Dear colleague,

A photocarrier grating in your microcrystalline Si:H film can be described with two functions of position, a constant and a cosine. With linear recombination these two give the whole answer in closed form, including the effect of a finite weak beam. I set this model up first, put numbers in, and then compare it with the general statement
\begin{equation}
\beta_0=1-\frac{2Z}{\left[1+(2\pi L/\Lambda)^2\right]^2},
\label{eq:general}
\end{equation}
where $L$ is the ambipolar diffusion length, $\Lambda$ the grating period and $Z$ a number that does not depend on $\Lambda$.

\textbf{What is measured.} A strong beam generates $G_1$ pairs per volume and time, and a weak beam generates $\varepsilon G_1$, with $0<\varepsilon<1$. If the beams are mutually incoherent, their generation rates add. If they are coherent, they interfere along the current direction $x$:
\begin{equation}
G(x)=G_1\left[1+\varepsilon+2\gamma_0\sqrt{\varepsilon}\,\cos kx\right],
\qquad k=\frac{2\pi}{\Lambda},
\label{eq:G}
\end{equation}
with a visibility factor $0<\gamma_0\le 1$. At fixed voltage the currents are $J_1$ (strong beam alone), $J_{\rm inc}$ and $J_{\rm coh}$ (both beams). The measured ratio is
\begin{equation}
\beta=\frac{J_{\rm coh}-J_1}{J_{\rm inc}-J_1}.
\label{eq:beta}
\end{equation}

\textbf{Premises.} The film is treated as one-dimensional and holds a whole number of periods between its contacts, whose end effects are dropped. Mobilities are constant, the Einstein relation holds, and carriers present in the dark are neglected. The lifetime regime means that dielectric relaxation is fast compared with recombination. I take this limit together with that of low field, so that space charge is dropped and the hole density equals the electron density $n$.

\textbf{One diffusion equation.} With recombination rate $R$ and field $E$, the steady-state balances of electrons and holes are
\begin{align}
D_n n''+\mu_n (nE)'+G-R&=0,\\
D_p n''-\mu_p (nE)'+G-R&=0.
\end{align}
Multiply the first by $\mu_p$ and the second by $\mu_n$, add them, and divide by $\mu_n+\mu_p$. The drift terms cancel and leave
\begin{equation}
D n''+G-R=0,\qquad
D=\frac{2\mu_n\mu_p}{\mu_n+\mu_p}\,\frac{k_BT}{q}.
\label{eq:diff}
\end{equation}

\textbf{Series average.} The total current density is the same at every $x$:
\begin{equation}
J=q(\mu_n+\mu_p)\,nE+q(D_n-D_p)\,n'.
\end{equation}
Divide by $n$ and average over a period. The term $n'/n$ is the derivative of the periodic function $\ln n$, so its average vanishes. Hence
\begin{equation}
\sigma_{\rm eff}=\frac{J}{\langle E\rangle}
=\frac{q(\mu_n+\mu_p)}{\langle 1/n\rangle}.
\label{eq:series}
\end{equation}
This is the series rule: local resistivities proportional to $1/n$ are averaged.

\textbf{The two-function model.} Let recombination be linear, $R=n/\tau$, and define $L^2=D\tau$. In the basis $\{1,\cos kx\}$ the operator $1/\tau-D\,d^2/dx^2$ is the diagonal matrix
\begin{equation}
\frac1\tau\begin{pmatrix}1&0\\0&1+k^2L^2\end{pmatrix}.
\end{equation}
The generation rate (\ref{eq:G}) lies in the same two-dimensional space, so the density does too:
\begin{equation}
n(x)=\tau G_1\left[1+\varepsilon+2\gamma_0\sqrt{\varepsilon}\,g\cos kx\right],
\qquad g=\frac{1}{1+(2\pi L/\Lambda)^2}.
\label{eq:n}
\end{equation}
Diffusion thus reduces the grating amplitude by the factor $g$ and leaves the mean density unchanged.

The modulation depth is $m=2\gamma_0\sqrt{\varepsilon}\,g/(1+\varepsilon)$. It is below 1, because $2\sqrt\varepsilon\le 1+\varepsilon$, $\gamma_0\le1$ and $g<1$. With the integral $\langle(1+m\cos kx)^{-1}\rangle=(1-m^2)^{-1/2}$, equation (\ref{eq:series}) gives
\begin{equation}
\frac{J_{\rm coh}}{J_1}=(1+\varepsilon)\sqrt{1-m^2}
=\sqrt{(1+\varepsilon)^2-4\gamma_0^2\varepsilon g^2},
\qquad \frac{J_{\rm inc}}{J_1}=1+\varepsilon .
\end{equation}
Insert both into (\ref{eq:beta}) and collect powers of $\varepsilon$ under the root:
\begin{equation}
\beta=\frac{\sqrt{1+2\beta_0\varepsilon+\varepsilon^2}-1}{\varepsilon},
\qquad \beta_0=1-2\gamma_0^2g^2 .
\label{eq:closed}
\end{equation}
For $\varepsilon\to0$ the ratio $\beta$ tends to $\beta_0$. This is the general statement (\ref{eq:general}) with $Z=\gamma_0^2$. The next term of the expansion is $\varepsilon(1-\beta_0^2)/2$.

Equation (\ref{eq:closed}) can also be inverted. Squaring $1+\varepsilon\beta$ gives
\begin{equation}
\beta_0=\beta-\frac{\varepsilon}{2}\left(1-\beta^2\right),
\label{eq:correct}
\end{equation}
so in this model a reading at finite $\varepsilon$ can be converted to its weak-beam limit without knowing $L$ or $\gamma_0$.

\textbf{The straight line.} Solving (\ref{eq:general}) for the period gives
\begin{equation}
\frac1{\Lambda^2}=\frac{1}{(2\pi L)^2}\,(X-1),
\qquad X=\left[\frac{2Z}{1-\beta_0}\right]^{1/2}.
\label{eq:line}
\end{equation}
A plot of $1/\Lambda^2$ against $X$ has slope $1/(2\pi L)^2$ and meets the horizontal axis at $X=1$.

\textbf{Numbers.} Take a model film at $300$ K with assumed mobilities $\mu_n=3$ and $\mu_p=1$ $\mathrm{cm^2\,V^{-1}\,s^{-1}}$ and an assumed lifetime of $10$ ns. Equation (\ref{eq:diff}) gives $D=0.0388$ $\mathrm{cm^2\,s^{-1}}$, and hence $L=197$ nm. With an assumed visibility factor $\gamma_0=0.95$ and a beam ratio $\varepsilon=0.05$, three periods give:

\begin{center}
\begin{tabular}{cccccc}
$\Lambda$ (nm) & $1/\Lambda^2$ ($\mu\mathrm{m}^{-2}$) & $g$ & $\beta_0$ & $\beta$ & $X$\\
\hline
$3000$ & $0.111$ & $0.855$ & $-0.318$ & $-0.296$ & $1.17$\\
$1500$ & $0.444$ & $0.595$ & $0.361$ & $0.382$ & $1.68$\\
$800$ & $1.56$ & $0.295$ & $0.843$ & $0.850$ & $3.39$
\end{tabular}
\end{center}

Here $\beta$ comes from (\ref{eq:closed}), and $X$ is rebuilt from that $\beta$ through (\ref{eq:correct}) and (\ref{eq:line}). At the longest period $\beta$ is negative: adding the coherent weak beam lowers the current below that of the strong beam alone, because the dark fringes lie in series with the bright ones.

The slope between the first two points is $0.653$ $\mu\mathrm{m}^{-2}$, and between the last two it is $0.653$ $\mu\mathrm{m}^{-2}$. Both equal $1/(2\pi L)^2$, and the line through the outer points returns $L=197$ nm.

If you put the finite-$\varepsilon$ ratio $\beta$ in place of $\beta_0$ in $X$, the outer points give $200$ nm instead. The sign of this error follows from (\ref{eq:correct}): the abscissa is multiplied by $[1+\varepsilon(1+\beta)/2]^{1/2}$, which exceeds 1 and grows with $X$. The points spread out horizontally, the slope falls, and the inferred $L$ rises.

If $Z$ is known and exceeds $\tfrac12$, $L$ also follows from the period at which $\beta_0$ changes sign. In the weak-beam limit $\beta_0$ vanishes at
\begin{equation}
\Lambda_0=\frac{2\pi L}{\sqrt{\sqrt{2Z}-1}},\qquad Z>\tfrac12,
\end{equation}
which is $2110$ nm for the model film.

The ratio $\beta$ falls from near 1 at short periods to negative values at long ones, and a larger $\varepsilon$ raises the curve and moves its zero beyond $\Lambda_0$. The curves show (\ref{eq:closed}) against $\Lambda$ for the weak-beam limit, for $\varepsilon=0.05$ and for $\varepsilon=0.5$, with $L=197$ nm and $\gamma_0=0.95$ held fixed.

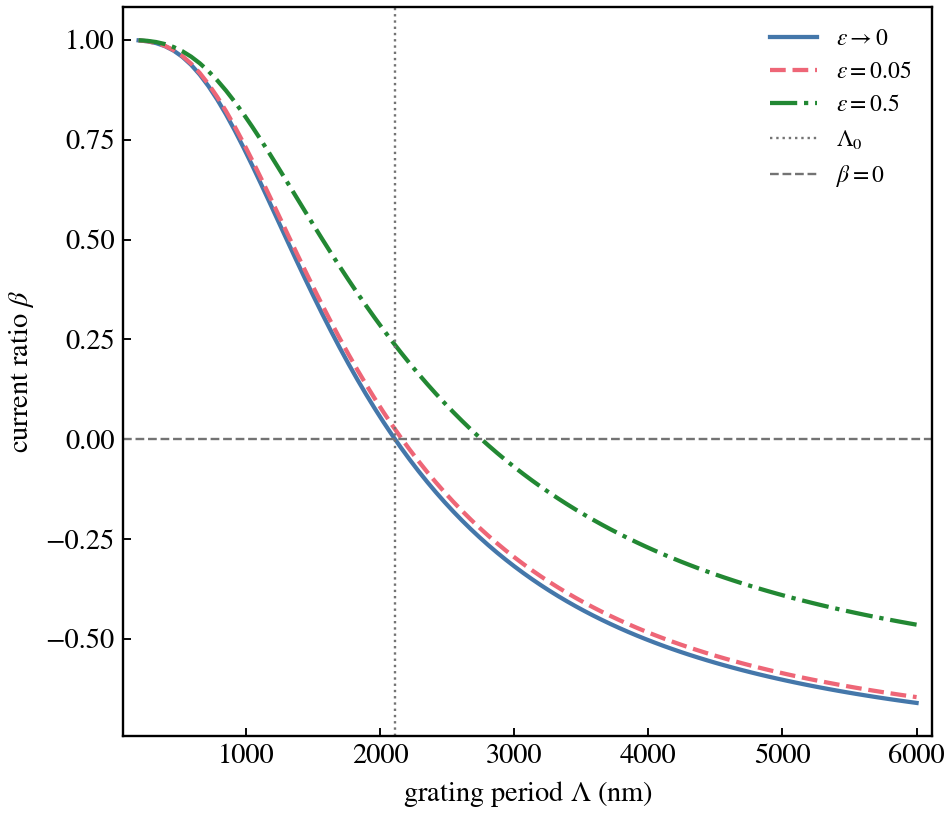

\textbf{Comparison with nonlinear recombination.} Suppose that under uniform light the photoconductivity follows $\sigma\propto G^{\gamma}$ with $0<\gamma\le1$. In the one-density description this means $R=G_1(n/n_1)^{1/\gamma}$, where $n_1$ is the density under the strong beam alone. The lifetime that governs small changes is $\tau'=dn/dR=\gamma n_1/G_1$, and the diffusion length is now defined by $L^2=D\tau'$.

Write $n=n_1(1+u)$. To first order in $\sqrt\varepsilon$, equation (\ref{eq:diff}) gives
\begin{equation}
u=2\gamma\gamma_0\sqrt\varepsilon\,g\cos kx,
\qquad \langle u^2\rangle=2\gamma^2\gamma_0^2\varepsilon g^2 .
\end{equation}
The current ratio needs terms of order $\varepsilon$, so the mean of $u$ is required to that order as well. Averaging (\ref{eq:diff}) over a period removes the diffusion term and leaves $\langle R\rangle=\langle G\rangle$. Expanding $R$ to second order then gives
\begin{equation}
\langle u\rangle=\gamma\varepsilon-\frac{1-\gamma}{2\gamma}\langle u^2\rangle .
\label{eq:shift}
\end{equation}
The effective conductivity changes by the fraction $\langle u\rangle-\langle u^2\rangle$, while incoherent light changes it by $\gamma\varepsilon$. Their ratio is
\begin{equation}
\beta_0=1-\frac{1+\gamma}{2\gamma^2\varepsilon}\langle u^2\rangle
=1-(1+\gamma)\gamma_0^2g^2 .
\end{equation}
This is again (\ref{eq:general}), now with
\begin{equation}
Z=\frac{1+\gamma}{2}\,\gamma_0^2 .
\label{eq:Z}
\end{equation}
A second harmonic of the density also appears at order $\varepsilon$, but its average is zero and it does not enter $\beta_0$. For $\gamma=1$ the two-function result $Z=\gamma_0^2$ returns. The dependence on $\Lambda$ is therefore the same in both cases, and nonlinear recombination changes $Z$ and the meaning of the lifetime in $L$.

If the shift of the mean density in (\ref{eq:shift}) is left out, one obtains $\gamma\gamma_0^2$ in place of (\ref{eq:Z}). For an assumed exponent $\gamma=0.8$ and the same $\gamma_0$ the two values are $0.722$ and $0.812$. Since the slope in (\ref{eq:line}) scales as $Z^{-1/2}$ for given data, the smaller value multiplies the inferred $L$ by $0.971$.

You can avoid this dependence by plotting $1/\Lambda^2$ against $(1-\beta_0)^{-1/2}$:
\begin{equation}
\frac1{\Lambda^2}=\frac{\sqrt{2Z}}{(2\pi L)^2}\,\frac{1}{\sqrt{1-\beta_0}}-\frac{1}{(2\pi L)^2}.
\end{equation}
The intercept on the vertical axis gives $L$ without any value of $Z$, and the ratio of slope to intercept then gives $Z$ itself.